# Choosing a band scheme for a 10.6 µm calculation

Suppose you need the linear susceptibility $\chi_1$ of an insulator at the CO₂-laser wavelength, 10.6 µm, to within 5 %. The photon energy is 0.117 eV, just off the left of the plots. The test system is a model chain of independent electrons with a 5.4 eV gap. Light enters through the vector potential $A$, and only the lowest $N$ bands are kept. How wrong would the naive four-band result be?

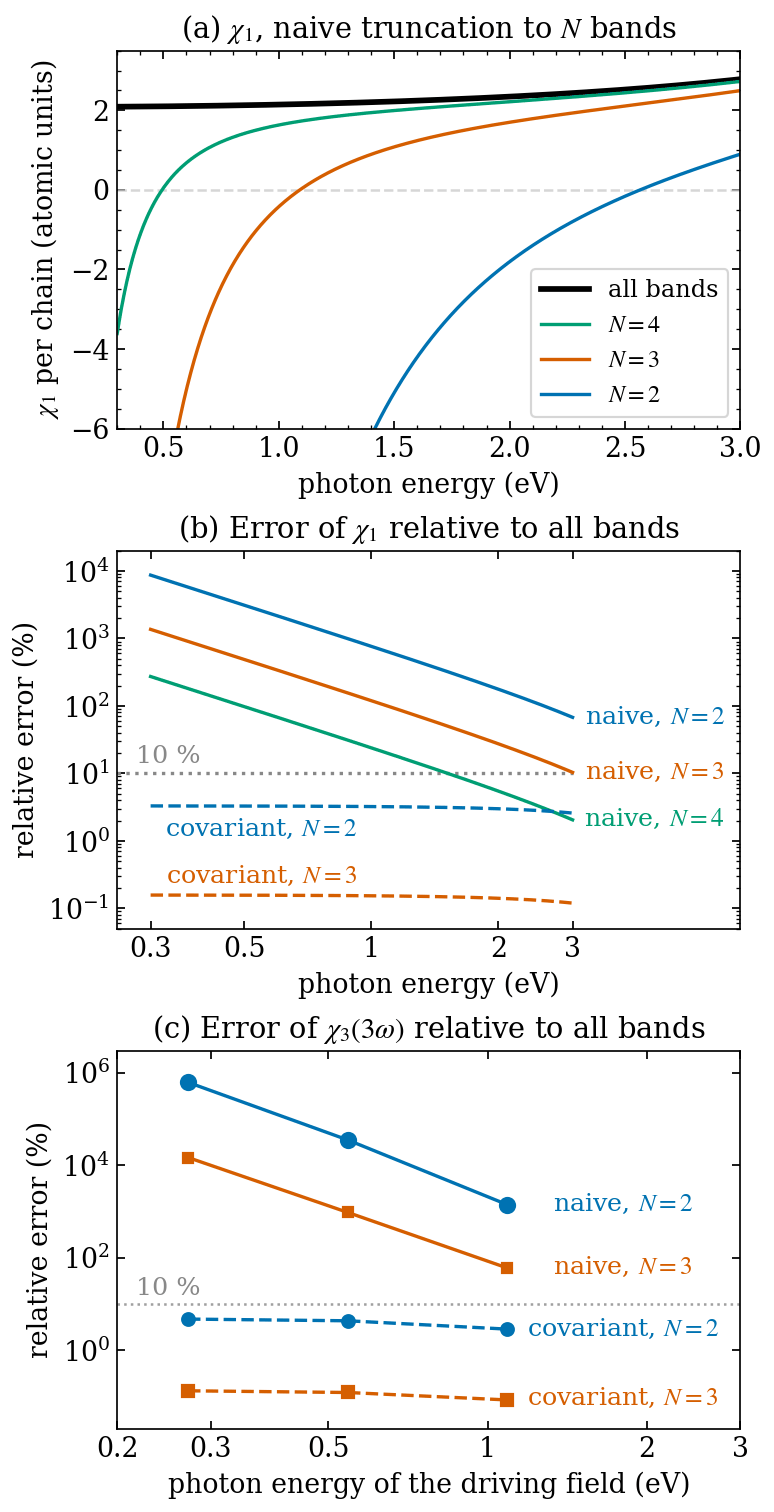

A constant $A$ should drive no current in an insulator. Naive truncation leaves a spurious one, proportional to $A$. The field amplitude is proportional to $\omega A$, so this current per unit field goes as $1/\omega$. Current is the time derivative of polarization, so finding the polarization divides by $\omega$ once more. The result is an extra term $-K/\omega^2$ in $\chi_1$, with $K$ constant.

**Readings from panel (a)**

- The teal curve crosses zero at $E_0 = 0.49 \pm 0.02$ eV.
- The black curve there is at $\chi_1 = 2.1 \pm 0.05$, and it is already flat towards low energy.

At the crossing, the spurious term exactly cancels the true response. At a lower photon energy $E$ it is therefore larger than the true response by the factor

$$\left(\frac{E_0}{E}\right)^2 = \left(\frac{0.49}{0.117}\right)^2 \approx 17.5 \pm 1.5 .$$

The naive calculation would return

$$\chi_1 \approx 2.1\,(1 - 17.5) \approx -35 \pm 3$$

in atomic units: the wrong sign, and an error of about 1750 %. The reading uncertainty cannot change that verdict.

**The choice**

The covariant scheme corrects the coupling so that a constant $A$ again drives no current. With no $1/\omega^2$ term, its error can be carried on to 0.117 eV along the flat dashed lines in panel (b). Compare the blue one with your 5 % limit: two covariant bands are enough for this chain, where four naive bands fail.

If your code offers only the naive scheme with $N=4$, find where the solid teal line in (b) falls below 5 %. That is your lowest usable photon energy.